# Position resolution of a delay-line nanowire imager

A photon absorbed in a superconducting nanowire launches two electrical pulses, one towards each end of the wire. Their arrival times determine two quantities: the place of absorption along the wire and the time of absorption. The derivation obtains the pulse speed from the line's inductance and capacitance, inverts the two arrival times, and carries the timing errors through to the image.

## 1. Premises and conventions

The wire has length $\ell$ and width $w$. The coordinate $x$ runs along it from its centre, so that end 1 lies at $x=-\ell/2$ and end 2 at $x=+\ell/2$. A current is positive when it flows towards increasing $x$. The voltage $V(x,t)$ is that of the wire relative to grounded conductors. The premises are as follows.

1. The line is uniform, lossless and linear for the pulses. Its inductance $L'$ and capacitance $C'$ per unit length do not depend on frequency. If the bias current changes the inductance, $L'$ is the differential value at that bias.
2. Each end is terminated for the pulses by a resistance equal to the characteristic impedance $Z_0$. The constant bias current $I_b$ is supplied through elements that carry no part of the pulses.
3. Absorption at position $x$ and time $t_0$ produces a resistance $R_h(t)$ at a point of the wire. Its time course, counted from its onset, is the same for every $x$.
4. Each end has a comparator that marks the time at which the magnitude of the pulse reaches a threshold $V_{\rm th}$, the same at both ends.
5. The timing errors $e_1$ and $e_2$ of the two channels have zero mean, are independent, and have the same standard deviation $s$.

All quoted errors are standard deviations, unless a full width at half maximum is named.

## 2. Inductance and capacitance of the line

Let the superconducting carriers have density $n_p$, mass $m_p$ and charge $q_p$, and let the current be uniform over the cross-section $A=wh$ of a film of thickness $h$. At carrier velocity $u_p$ the current is $I=n_pq_pAu_p$. The kinetic energy per unit length is therefore

$$
\frac12 n_pA\,m_pu_p^2=\frac12\,\frac{m_p}{n_pq_p^2A}\,I^2 .
$$

An inductance stores $\tfrac12L'I^2$ per unit length. Comparison of the two expressions gives

$$
L'=\frac{L_\square}{w},\qquad L_\square=\frac{m_p}{n_pq_p^2h},
\tag{1}
$$

where $L_\square$ is the kinetic inductance per square. The model leaves out the magnetic energy. Its size for the added capacitor follows from the field $B=\mu_0I/w$ between the wire and a perfectly conducting plane at distance $d$, with fringing left out. The energy per unit length is $(B^2/2\mu_0)\,wd=\tfrac12(\mu_0d/w)I^2$, so this magnetic inductance is the fraction $\mu_0d/L_\square$ of the kinetic one.

The added capacitor consists of a dielectric of thickness $d$ and relative permittivity $\varepsilon_r$, covered by the grounded plane. With fringing left out, the field in it is $V/d$, and by Gauss's law the charge per unit length is $\varepsilon_0\varepsilon_rwV/d$. Let $C_0'$ be the capacitance per unit length to the other grounded conductors, taken as unchanged by the layer. Both capacitances have the same voltage across them, and their charges add:

$$
C'=C_0'+\frac{\varepsilon_0\varepsilon_rw}{d}.
\tag{2}
$$

## 3. Pulse speed and impedance

Write the current as $I_b+i(x,t)$. The constant part produces no voltage along the superconducting wire. Over a length $dx$ the voltage falls by the inductive voltage $L'dx\,\partial i/\partial t$, and the current falls by the charging current $C'dx\,\partial V/\partial t$. Hence

$$
\frac{\partial V}{\partial x}=-L'\frac{\partial i}{\partial t},\qquad
\frac{\partial i}{\partial x}=-C'\frac{\partial V}{\partial t}.
\tag{3}
$$

Differentiate the first equation with respect to $x$ and the second with respect to $t$. Eliminating the mixed derivative of $i$ gives

$$
\frac{\partial^2V}{\partial x^2}=L'C'\frac{\partial^2V}{\partial t^2}.
$$

This is a wave equation with speed

$$
v=\frac{1}{\sqrt{L'C'}} .
\tag{4}
$$

Its general solution is a sum of functions of $t-x/v$ and of $t+x/v$. For a wave $i=f(t-x/v)$ the first of equations (3) gives $\partial V/\partial x=-L'f'$. Integration over $x$, with $V=0$ where there is no pulse, yields $V=L'v\,f$. For a wave travelling towards decreasing $x$ the sign of the result is reversed. Thus

$$
V=\pm Z_0\,i,\qquad Z_0=L'v=\sqrt{\frac{L'}{C'}},
\tag{5}
$$

with the upper sign for travel towards increasing $x$. A terminating resistance $Z_0$ imposes the same ratio of voltage to current as the arriving wave has, so the wave satisfies the end condition without a reflected part.

## 4. The two pulses

Let the resistance $R_h$ appear at position $x$. The current is continuous through it, and the voltage falls across it in the direction of the current. With $V_+$ and $V_-$ the voltages just beyond and just before the resistance,

$$
V_+-V_-=-R_h(I_b+i).
$$

No wave comes back from the matched ends. The wave beyond the resistance therefore travels towards increasing $x$, and the wave before it travels towards decreasing $x$. By equation (5), $V_+=Z_0i$ and $V_-=-Z_0i$. Insertion gives $2Z_0i=-R_h(I_b+i)$, or

$$
i=-\frac{R_hI_b}{R_h+2Z_0},\qquad
V_-=-V_+=\frac{Z_0R_hI_b}{R_h+2Z_0}\equiv P .
\tag{6}
$$

For positive $I_b$, a positive pulse $P$ travels to end 1 and a negative pulse of the same magnitude travels to end 2. By premise 3 the function $P$, counted from the onset of the resistance, does not depend on $x$. By premise 1 the pulse keeps its shape on the way.

## 5. From arrival times to position and time

Let the pulse magnitude at the point of absorption reach $V_{\rm th}$ after a mean delay $\tau$ from the absorption. The delay contains the mean latency of the resistance and the rise of the pulse to the threshold. The latency may also fluctuate from one photon to the next. Its fluctuation $g$ has zero mean and standard deviation $s_g$, is independent of $e_1$ and $e_2$, and shifts both pulses alike.

The distance to end 1 is $\ell/2+x$, and the distance to end 2 is $\ell/2-x$. The marked times are therefore

$$
t_1=t_0+\tau+g+\frac{\ell/2+x}{v}+e_1,\qquad
t_2=t_0+\tau+g+\frac{\ell/2-x}{v}+e_2 .
\tag{7}
$$

Subtraction removes $t_0$, $\tau$, $g$ and $\ell$:

$$
t_1-t_2=\frac{2x}{v}+e_1-e_2 .
$$

Addition removes $x$:

$$
\frac{t_1+t_2}{2}=t_0+\tau+\frac{\ell}{2v}+g+\frac{e_1+e_2}{2}.
$$

The estimates of position and absorption time are accordingly

$$
\hat x=\frac{v}{2}(t_1-t_2),\qquad
\hat t_0=\frac{t_1+t_2}{2}-\frac{\ell}{2v}-\tau .
\tag{8}
$$

The factor $\tfrac12$ in $\hat x$ arises because a shift of the absorption point by $\delta x$ lengthens one path and shortens the other, which changes the time difference by $2\,\delta x/v$. The mean of the two times differs from $t_0$ by the constant $\tau+\ell/(2v)$, which does not depend on $x$.

Both estimates have the correct mean, since all errors have zero mean. They are also the unique linear estimates with this property. To see this for the position, take $\hat x=at_1+bt_2+k$ and require its mean to equal $x$ for every $x$ and $t_0$. The coefficient of $t_0$ must vanish, so $a+b=0$. The coefficient of $x$ must be one, so $(a-b)/v=1$. Together these give $a=-b=v/2$, and the remaining constant is $k=0$. The same comparison for the time gives $a=b=\tfrac12$ and the constant in equation (8).

## 6. Position and time errors

Equations (7) and (8) give the errors of the estimates:

$$
\hat x-x=\frac v2(e_1-e_2),\qquad
\hat t_0-t_0=g+\frac{e_1+e_2}{2}.
$$

For independent $e_1$ and $e_2$, the variance of their difference and that of their sum are both $2s^2$. Therefore

$$
\sigma_x^2=\frac{v^2}{4}\,2s^2,\qquad
\sigma_t^2=s_g^2+\frac14\,2s^2,
$$

and

$$
\boxed{\;\sigma_x=\frac{v\,s}{\sqrt2}=\frac{s}{\sqrt{2L'C'}}\;},\qquad
\sigma_t=\sqrt{s_g^2+\frac{s^2}{2}} .
\tag{9}
$$

The latency fluctuation enters the time but not the position. The covariance of the two errors is

$$
\frac v4\left\langle(e_1-e_2)(e_1+e_2)\right\rangle
=\frac v4\left(\langle e_1^2\rangle-\langle e_2^2\rangle\right)=0,
$$

where the terms with $g$ vanish by its independence. Position and time errors are thus uncorrelated when the two channels have equal errors.

If $e_1$ and $e_2$ are Gaussian, then $\hat x-x$ is Gaussian as a linear combination of them. Its density falls to half its maximum where $\exp[-(\hat x-x)^2/(2\sigma_x^2)]=\tfrac12$. The full width at half maximum is the distance between these two points:

$$
\Delta x=2\sqrt{2\ln2}\;\sigma_x=2\sqrt{\ln2}\;v\,s .
\tag{10}
$$

## 7. What the capacitor layer changes

At fixed $s$ and $L'$, equation (9) gives $\sigma_x\propto1/\sqrt{C'}$. The added layer then reduces the position error by the factor

$$
\frac{\sigma_x(\text{without layer})}{\sigma_x(\text{with layer})}=\sqrt{\frac{C'}{C_0'}} .
\tag{11}
$$

The layer also lowers $Z_0$, and through equation (6) this alters the pulse. The consequence for $s$ can be derived for one source of timing error: independent voltage noise of standard deviation $\sigma_n$ at each comparator. A small noise voltage $n$ added to a rising pulse magnitude $P$ shifts the crossing time by $-n/\dot P$ to first order in $n$. Hence $s=\sigma_n/\dot P$. Differentiation of equation (6) gives

$$
\dot P=\frac{2Z_0^2I_b\dot R_h}{(R_h+2Z_0)^2}
=\frac{I_b\dot R_h}{2(1+r)^2},\qquad r=\frac{R_h}{2Z_0},
$$

with $R_h$ and $\dot R_h$ taken at the crossing. Equation (9) becomes

$$
\sigma_x=\frac{\sqrt2\,v\,\sigma_n(1+r)^2}{I_b\dot R_h}.
$$

Now vary $C'$ while $L'$, $I_b$, $\sigma_n$, $R_h$ and $\dot R_h$ at the crossing stay fixed. The threshold is adjusted so that the crossing occurs at the same $R_h$. From $Z_0=L'v$ it follows that $v=R_h/(2L'r)$, and

$$
\sigma_x=\frac{\sigma_nR_h}{\sqrt2\,L'I_b\dot R_h}\left(r+2+\frac1r\right).
\tag{12}
$$

The derivative of the bracket is $1-1/r^2$. It is negative for $r<1$ and positive for $r>1$. More capacitance raises $r$, so it improves the position resolution as long as $R_h<2Z_0$ at the crossing. The minimum lies at $R_h=2Z_0$, where the bracket equals 4. Beyond this point the loss of pulse slope outweighs the gain from the slower line.

For $r\to0$ the slope tends to $I_b\dot R_h/2$, which does not contain $C'$. In this limit $s$ is independent of the layer, and equation (11) holds for the noise model as well.

The position error $\sigma_x$ of equation (12), divided by its minimum, is plotted against $r$, which grows as $\sqrt{C'}$ while $L'$, $I_b$, $\sigma_n$, $R_h$ and $\dot R_h$ at the crossing are held fixed. At small $r$ it approaches the line for constant $s$, which falls as $1/r$. The two separate as $r$ grows, and the error of the noise model rises again beyond $R_h=2Z_0$.

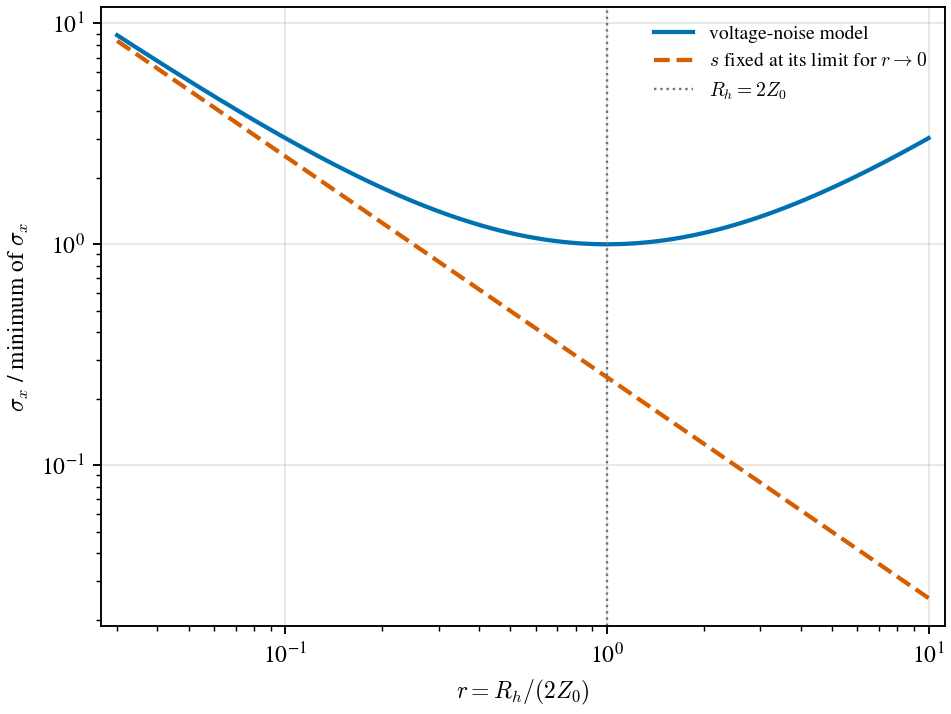

## 8. From the line to an image

Let the wire be folded into $N$ parallel rows of length $b$ at pitch $p$, so that $\ell=Nb$. The length of the turns and the coupling between rows are left out of the model. Number the rows $m=0,1,\dots,N-1$ from end 1. The estimate $\hat x$ then gives the row and the distance $y$ from the row's entrance:

$$
m=\left\lfloor\frac{\hat x+\ell/2}{b}\right\rfloor,\qquad
y=\hat x+\frac{\ell}{2}-mb .
\tag{13}
$$

The coordinate across the rows is $mp$. Along the wire the position error is $\sigma_x$. Across the rows an error arises when $\hat x$ falls beyond an end of the true row.

For Gaussian errors and a true position at distance $a$ from one end of an inner row, the probability of passing that end is $\tfrac12\operatorname{erfc}[a/(\sqrt2\sigma_x)]$. For the other end, $a$ is replaced by $b-a$. If photons fall uniformly along the row, both ends contribute the same average. The fraction of photons assigned to a wrong row is

$$
F=\frac1b\int_0^b\operatorname{erfc}\!\left(\frac{a}{\sqrt2\,\sigma_x}\right)da .
$$

Put $B=b/(\sqrt2\sigma_x)$ and $a=bz$. An antiderivative of $\operatorname{erfc}(u)$ is $u\operatorname{erfc}(u)-e^{-u^2}/\sqrt\pi$, as differentiation confirms. This gives

$$
F=\int_0^1\operatorname{erfc}(Bz)\,dz
=\operatorname{erfc}(B)+\frac{1-e^{-B^2}}{\sqrt\pi\,B}.
\tag{14}
$$

The integrand is positive, so extending the upper limit to infinity gives an upper bound:

$$
F<\frac{1}{\sqrt\pi\,B}=\sqrt{\frac2\pi}\,\frac{\sigma_x}{b}.
\tag{15}
$$

A long row therefore reduces the fraction of wrong row assignments at given $\sigma_x$.

## 9. Illustration: a WSi delay line with a capacitor layer

Consider a model WSi line of width 300 nm, covered by a dielectric of thickness 50 nm and a grounded plane. The assumed parameters are a kinetic inductance of 200 pH per square, a relative permittivity of 10, and a capacitance $C_0'$ of 50 pF/m to the other conductors. The results below belong to this model.

**Line constants.** Equation (1) gives $L'=$ 667 µH/m. The layer contributes 531 pF/m, so equation (2) gives $C'=$ 581 pF/m. The magnetic inductance left out, as estimated in Section 2, is 0.031 % of the kinetic one. Equations (4) and (5) yield

- pulse speed $v=$ 1.61 µm/ps,
- characteristic impedance $Z_0=$ 1070 Ω.

**Position error.** With an assumed timing error $s=$ 5 ps in each channel, equation (9) gives

$$
\sigma_x=\frac{vs}{\sqrt2}=5.68\ \text{µm}.
$$

For Gaussian errors the full width at half maximum is 13.4 µm. Without the layer, and with the same $s$, the speed would be 5.48 µm/ps and the position error 19.4 µm. The layer thus reduces the error by a factor of 3.41. In the voltage-noise model of Section 7, added capacitance improves the resolution as long as $R_h$ at the crossing is below $2Z_0=$ 2140 Ω.

**Time error.** For an assumed latency fluctuation $s_g=$ 10 ps, equation (9) gives $\sigma_t=$ 10.6 ps.

**One photon.** The line is folded into 40 rows of length 500 µm at a pitch of 12.5 µm, so its length is 20 mm and its end-to-end delay is 12.4 ns. Let the comparators mark $t_1=$ 9.0 ns and $t_2=$ 6.4 ns after a clock signal. Equation (8) gives $\hat x=$ 2090 µm from the centre, and $\hat t_0+\tau=$ 1.48 ns. By equation (13) the photon belongs to row $m=$ 24, at a distance of 88.4 µm from the row's entrance and 300 µm across the rows from row 0. Both ends of this row are more than ten position errors away.

For uniform illumination of an inner row, equation (14) gives a wrong-row fraction of 0.91 %. The model imager locates a photon along the wire with a standard deviation of 5.68 µm.